\section*{Adiabatic response coefficient as Berry curvature}

When the parameters of a Hamiltonian change slowly, the generalized force in a non-degenerate state acquires a term linear in the rates of change. This page shows that the coefficient of that term is $\hbar$ times the Berry curvature and that the term does no work. The result is then applied to the electron spin of a phosphorus donor in silicon.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The system is closed, has a finite-dimensional Hilbert space and obeys $i\hbar\,\partial_t|\psi\rangle=H(\lambda(t))|\psi\rangle$. The Hermitian operator $H$ is three times continuously differentiable in the real parameters $\lambda_\mu$.
\item The parameters follow a fixed path, $\lambda(t)=\Lambda(s)$ with $s=t/T$ and $0\le s\le1$, where $\Lambda$ is three times continuously differentiable. Slow driving means a large duration $T$.
\item The level $E_n(\lambda)$ is non-degenerate on the whole path, so a finite gap separates it from the other levels $E_m$. Its normalized eigenvector $|n(\lambda)\rangle$ is given a locally smooth phase.
\item The system starts in $|n\rangle$, and the drive starts from rest: $\Lambda'(0)=0$.
\end{enumerate}

A dot means $d/dt$, a prime means $d/ds$, and $\partial_\mu=\partial/\partial\lambda_\mu$, so that $\dot\lambda_\mu=\Lambda'_\mu/T$. Repeated Greek indices are summed. The symbol $O(T^{-k})$ denotes a quantity bounded by a constant times $T^{-k}$, uniformly in $s$, as $T\to\infty$ at fixed path.

The generalized force conjugate to $\lambda_\mu$ is the operator $f_\mu=-\partial_\mu H$. The Berry connection and curvature are defined by
\begin{equation}
A_\mu=i\langle n|\partial_\mu n\rangle,\qquad
F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu=-2\,\mathrm{Im}\,\langle\partial_\mu n|\partial_\nu n\rangle .
\label{eq:berry}
\end{equation}
Differentiating $\langle n|n\rangle=1$ shows that $A_\mu$ is real. The last form of $F_{\mu\nu}$ follows because the mixed second derivatives of $|n\rangle$ cancel and $i(z-z^*)=-2\,\mathrm{Im}\,z$.

\subsection*{Step 1: derivatives of the eigenstate}

Define the shifted Hamiltonian, the projector on the other levels and the reduced resolvent:
\begin{equation}
K=H-E_n,\qquad Q=1-|n\rangle\langle n|,\qquad
R=\sum_{m\ne n}\frac{|m\rangle\langle m|}{E_m-E_n}.
\end{equation}
They satisfy $KR=RK=Q$ and $R|n\rangle=0$. The gap makes the Hermitian operator $R$ bounded and as smooth as $H$. Differentiating $K|n\rangle=0$ gives
\begin{equation}
(\partial_\mu H-\partial_\mu E_n)|n\rangle+K|\partial_\mu n\rangle=0 .
\end{equation}
Multiplying from the left by $\langle n|$, or by $R$, yields respectively
\begin{equation}
\langle n|\partial_\mu H|n\rangle=\partial_\mu E_n,\qquad
R\,\partial_\mu H|n\rangle=-Q|\partial_\mu n\rangle .
\label{eq:hf}
\end{equation}
The first relation is the Hellmann--Feynman theorem. The second will remove the energy denominators from the force.

\subsection*{Step 2: expansion of the state}

Split off the dynamical phase by writing
\begin{equation}
|\psi\rangle=\exp\!\left(-\frac{iT}{\hbar}\int_0^sE_n\,ds_1\right)|\chi(s)\rangle .
\end{equation}
The Schr\"odinger equation becomes
\begin{equation}
\frac{i\hbar}{T}|\chi'\rangle=K|\chi\rangle .
\label{eq:schr}
\end{equation}
Insert the trial vector $|u_0\rangle+|u_1\rangle/T+|u_2\rangle/T^2$, with $|u_k\rangle$ independent of $T$. Matching the powers $T^0$, $T^{-1}$ and $T^{-2}$ gives
\begin{equation}
K|u_0\rangle=0,\qquad K|u_1\rangle=i\hbar|u_0'\rangle,\qquad K|u_2\rangle=i\hbar|u_1'\rangle .
\label{eq:chain}
\end{equation}
An equation $K|x\rangle=|y\rangle$ has a solution precisely when $\langle n|y\rangle=0$. The solution is then $R|y\rangle$ plus a multiple of $|n\rangle$.

The first equation of \eqref{eq:chain} is solved by $|u_0\rangle=e^{i\gamma}|n\rangle$ with $\gamma(0)=0$. The second is solvable if $\langle u_0|u_0'\rangle=i\gamma'-iA_\nu\Lambda'_\nu$ vanishes. This fixes the Berry phase $\gamma$ and leaves $|u_0'\rangle$ orthogonal to $|n\rangle$:
\begin{equation}
\gamma'=A_\nu\Lambda'_\nu,\qquad
|u_0'\rangle=e^{i\gamma}\,Q|\partial_\nu n\rangle\,\Lambda'_\nu .
\label{eq:u0}
\end{equation}
The first-order vector is therefore
\begin{equation}
|u_1\rangle=i\hbar R|u_0'\rangle+i\beta(s)|u_0\rangle ,
\label{eq:u1}
\end{equation}
where we choose $\beta(0)=0$. The third equation is solvable if $\langle u_0|u_1'\rangle=0$. Differentiating $\langle u_0|R|u_0'\rangle=0$ shows that the overlap of $\langle u_0|$ with the derivative of $R|u_0'\rangle$ equals $-\langle u_0'|R|u_0'\rangle$. The condition thus determines $\beta$, and a solution for $|u_2\rangle$ follows:
\begin{equation}
\beta'=\hbar\langle u_0'|R|u_0'\rangle,\qquad |u_2\rangle=i\hbar R|u_1'\rangle .
\label{eq:u2}
\end{equation}
Since $R$ is Hermitian, $\beta$ is real.

\subsection*{Step 3: bound on the remainder}

Let $|w\rangle$ be the solution $|\chi\rangle$ minus the trial vector. By \eqref{eq:schr} and \eqref{eq:chain},
\begin{equation}
|w'\rangle=-\frac{iT}{\hbar}K|w\rangle-\frac{|u_2'\rangle}{T^2}.
\end{equation}
With $U(s,s_1)$ the unitary propagator of \eqref{eq:schr}, this integrates to
\begin{equation}
|w(s)\rangle=U(s,0)|w(0)\rangle-\frac{1}{T^2}\int_0^sU(s,s_1)|u_2'(s_1)\rangle\,ds_1 .
\end{equation}
Premise 4 enters here. It makes $|u_1(0)\rangle=0$, so that $|w(0)\rangle=-|u_2(0)\rangle/T^2$. A start at finite rate would instead leave a mismatch of order $1/T$, whose norm the propagator would preserve, and this is the order of the term we want to keep.

Unitarity and the triangle inequality now give
\begin{equation}
|\chi\rangle=|u_0\rangle+\frac{|u_1\rangle}{T}+|r\rangle,\qquad
\|r\|\le\frac{1}{T^2}\left(\|u_2(0)\|+\|u_2(s)\|+\int_0^s\|u_2'\|\,ds_1\right).
\label{eq:bound}
\end{equation}
By premises 1 to 3, $|u_2'\rangle$ is continuous on the path. The bracket is thus bounded and independent of $T$, and $\|r\|=O(T^{-2})$.

\subsection*{Step 4: the force}

The dynamical phase cancels in expectation values, and $f_\mu$ is bounded on the path. Equation \eqref{eq:bound} therefore gives
\begin{equation}
\langle f_\mu\rangle=\langle u_0|f_\mu|u_0\rangle+\frac{2}{T}\,\mathrm{Re}\,\langle u_0|f_\mu|u_1\rangle+O(T^{-2}).
\label{eq:expand}
\end{equation}
The first term is $-\partial_\mu E_n$ by \eqref{eq:hf}. For the second, insert \eqref{eq:u0} and \eqref{eq:u1}, and use the adjoint of the second relation in \eqref{eq:hf}, $\langle n|\partial_\mu H\,R=-\langle\partial_\mu n|Q$:
\begin{equation}
\langle u_0|f_\mu|u_1\rangle=i\hbar\,\langle\partial_\mu n|Q|\partial_\nu n\rangle\,\Lambda'_\nu-i\beta\,\partial_\mu E_n .
\end{equation}
The term with $\beta$ is imaginary and drops out of \eqref{eq:expand}. In the other term,
\begin{equation}
\langle\partial_\mu n|Q|\partial_\nu n\rangle=\langle\partial_\mu n|\partial_\nu n\rangle-A_\mu A_\nu ,
\end{equation}
and $A_\mu A_\nu$ is real. Using $\mathrm{Re}(iz)=-\mathrm{Im}\,z$, the definition \eqref{eq:berry} and $\Lambda'_\nu/T=\dot\lambda_\nu$, we obtain the result, valid under premises 1 to 4:
\begin{equation}
\boxed{\;\langle-\partial_\mu H\rangle=-\partial_\mu E_n+\hbar F_{\mu\nu}\,\dot\lambda_\nu+O(T^{-2})\;}
\label{eq:main}
\end{equation}

\subsection*{Consequences}

\paragraph{Independence of the phase convention.}
Applying \eqref{eq:hf} to both derivatives in $\langle\partial_\mu n|Q|\partial_\nu n\rangle$ gives
\begin{equation}
F_{\mu\nu}=-2\,\mathrm{Im}\sum_{m\ne n}\frac{\langle n|\partial_\mu H|m\rangle\langle m|\partial_\nu H|n\rangle}{(E_m-E_n)^2}.
\end{equation}
Each eigenvector appears once as a bra and once as a ket, so its phase cancels.

\paragraph{Antisymmetry and work.}
By \eqref{eq:berry}, $F_{\mu\nu}=-F_{\nu\mu}$. Ramping one parameter thus produces no linear-in-rate force along that same parameter. The Schr\"odinger equation gives the power delivered to the system as $d\langle H\rangle/dt=\langle\partial_\mu H\rangle\dot\lambda_\mu$. With \eqref{eq:main},
\begin{equation}
\frac{d\langle H\rangle}{dt}=\frac{dE_n}{dt}-\hbar F_{\mu\nu}\dot\lambda_\mu\dot\lambda_\nu+O(T^{-3})=\frac{dE_n}{dt}+O(T^{-3}),
\end{equation}
because an antisymmetric matrix contracted with the symmetric product $\dot\lambda_\mu\dot\lambda_\nu$ gives zero. The curvature force does no work, and the total work over the duration $T$ equals the change of $E_n$ up to $O(T^{-2})$.

\paragraph{Pumping.}
Integrating \eqref{eq:main} over time gives
\begin{equation}
\int_0^T\bigl(\langle f_\mu\rangle+\partial_\mu E_n\bigr)\,dt=\hbar\int_{\mathrm{path}}F_{\mu\nu}\,d\lambda_\nu+O(T^{-1}).
\label{eq:pump}
\end{equation}
The line integral does not depend on the speed along the path, and it changes sign when the path is reversed.

\subsection*{Illustration: donor spin in a turning field}

We model the electron bound to a P donor in Si as a spin $\mathbf S=\hbar\boldsymbol\sigma/2$ with an assumed isotropic $g$ factor of 2. The model Hamiltonian consists of the Zeeman term, with no nuclear spin, orbital excitation or relaxation, and the numbers below belong to this model. The field has fixed magnitude $B$ and direction $\mathbf b=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$. The electron's magnetic moment is $-g\mu_B\mathbf S/\hbar$, so
\begin{equation}
H=\frac{\hbar\omega}{2}\,\mathbf b\cdot\boldsymbol\sigma,\qquad \hbar\omega=g\mu_BB .
\end{equation}
In the $\sigma_z$ basis, the ground state $|n\rangle$ with $E_n=-\hbar\omega/2$ and the excited state $|m\rangle$ are
\begin{equation}
|n\rangle=\begin{pmatrix}\sin(\theta/2)\\-e^{i\varphi}\cos(\theta/2)\end{pmatrix},\qquad
|m\rangle=\begin{pmatrix}\cos(\theta/2)\\e^{i\varphi}\sin(\theta/2)\end{pmatrix}.
\end{equation}
Equation \eqref{eq:berry} gives $A_\theta=0$ and $A_\varphi=-\cos^2(\theta/2)$, hence $F_{\theta\varphi}=-F_{\varphi\theta}=\tfrac12\sin\theta$.

Hold $\varphi=0$ and reverse the field with the ramp
\begin{equation}
\theta(s)=\frac{\pi}{2}\,(1-\cos\pi s),
\end{equation}
which starts from rest. The energy $E_n$ does not depend on the angles, and at $\varphi=0$ the force conjugate to $\varphi$ is the torque $f_\varphi=-\tfrac12\hbar\omega\sin\theta\,\sigma_y$. To first order in the rate, \eqref{eq:main} gives
\begin{equation}
\langle f_\varphi\rangle=-\frac{\hbar}{2}\sin\theta\;\dot\theta,\qquad
\langle\sigma_y\rangle=\frac{\dot\theta}{\omega}.
\label{eq:spin}
\end{equation}
The spin tilts out of the plane in which the field turns. By \eqref{eq:pump}, the time integral of the torque tends to $-\tfrac12\hbar\int_0^\pi\sin\theta\,d\theta=-\hbar$. Since $\partial_\varphi H=(i/\hbar)[H,S_z]$, we have $d\langle S_z\rangle/dt=-\langle f_\varphi\rangle$. The curvature term thus accounts for the change of $\langle S_z\rangle$ from $-\hbar/2$ to $+\hbar/2$.

To bound the error of \eqref{eq:spin}, note that on this path $\gamma=0$, $|n'\rangle=\tfrac12\theta'|m\rangle$ and $|m'\rangle=-\tfrac12\theta'|n\rangle$. Equations \eqref{eq:u1} and \eqref{eq:u2} then give $\beta'=\theta'^2/(4\omega)$ and
\begin{equation}
|u_1\rangle=\frac{i\theta'}{2\omega}|m\rangle+i\beta|n\rangle,\qquad
|u_2\rangle=-\frac{q}{2\omega^2}|m\rangle ,
\end{equation}
where
\begin{equation}
q=\theta''+\omega\beta\,\theta',\qquad
\omega\beta=\frac{\pi^4}{32}\left(s-\frac{\sin2\pi s}{2\pi}\right).
\end{equation}
At the midpoint $s=1/2$, the bound \eqref{eq:bound} reads $\|r\|\le\delta$ with
\begin{equation}
\delta=\frac{1}{2(\omega T)^2}\left(|q(0)|+|q(\tfrac12)|+\int_0^{1/2}\sqrt{q'^2+\tfrac14q^2\theta'^2}\;ds\right).
\end{equation}
Because $\sigma_y|n\rangle=i|m\rangle$, the diagonal matrix element of $\sigma_y$ in the vector $|u_0\rangle+|u_1\rangle/T$ equals $\dot\theta/\omega$. This vector has norm at most $1+\delta$, while $\|\chi\|=1$ and $\|\sigma_y\|=1$. The full $\langle\sigma_y\rangle$ therefore differs from $\dot\theta/\omega$ by at most $\delta(2+\delta)$.

Take a field of 0.1 T and a duration of 100 ns. The gap $\hbar\omega$ is 0.0116 meV, $\omega$ is 17.6 rad/ns, and $\omega T$ is 1759. At the midpoint, $\theta=\pi/2$ and $F_{\varphi\theta}=-1/2$, and the rate $\dot\theta=\pi^2/(2T)$ is 0.0493 rad/ns. Equation \eqref{eq:spin} gives a torque $\langle f_\varphi\rangle$ of −16.2 neV per radian and an out-of-plane polarization $\langle\sigma_y\rangle$ of 0.281\,\%. The error bound $\delta(2+\delta)$ amounts to 0.0011 percentage points, so the curvature term gives the model's midpoint polarization to better than one part in a hundred.

The duration $T$ is varied in the figure, which shows the midpoint polarization $\dot\theta/\omega$ and its error bound $\delta(2+\delta)$ for the same ramp at a fixed field of 0.1 T. The polarization falls as $1/T$ and the bound, for small $\delta$, as $1/T^2$, so the curvature term dominates the remainder more and more as the drive slows. At the marked duration of 100 ns, the bound is 0.40\,\% of the curvature term.

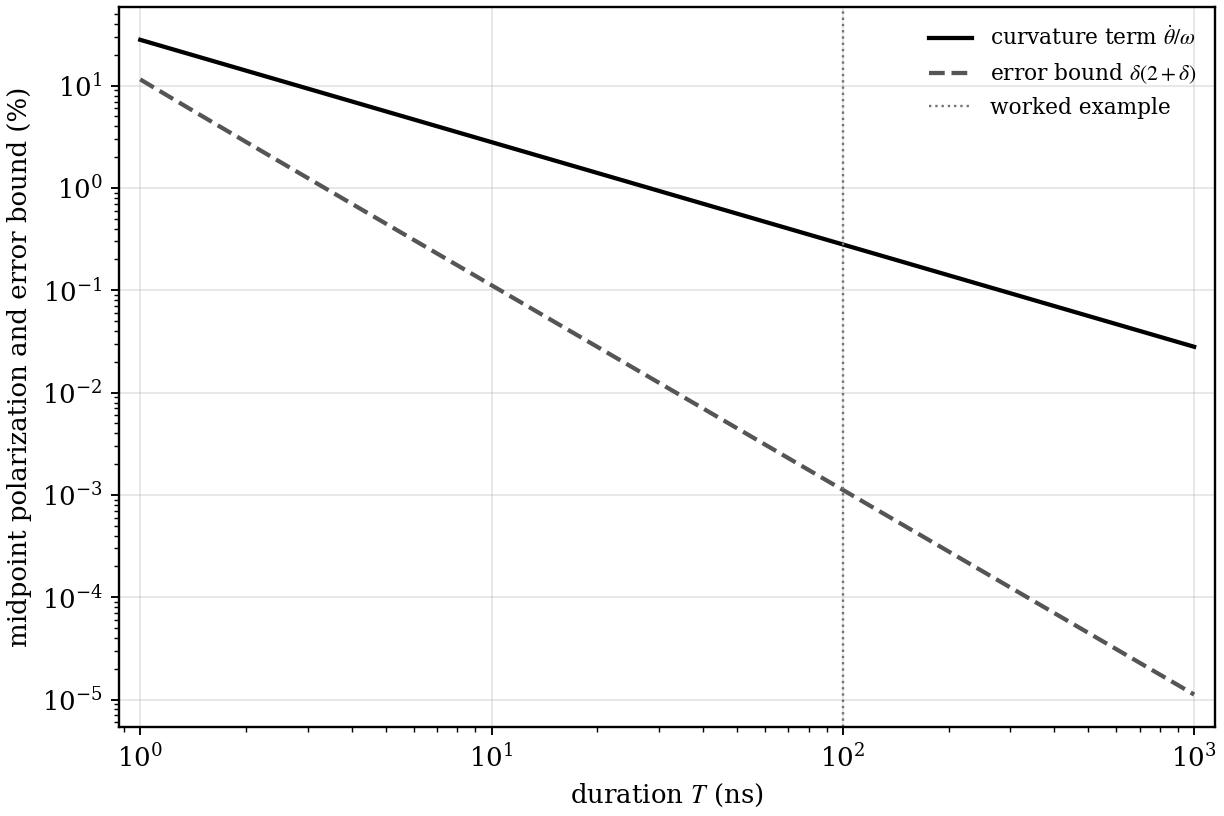

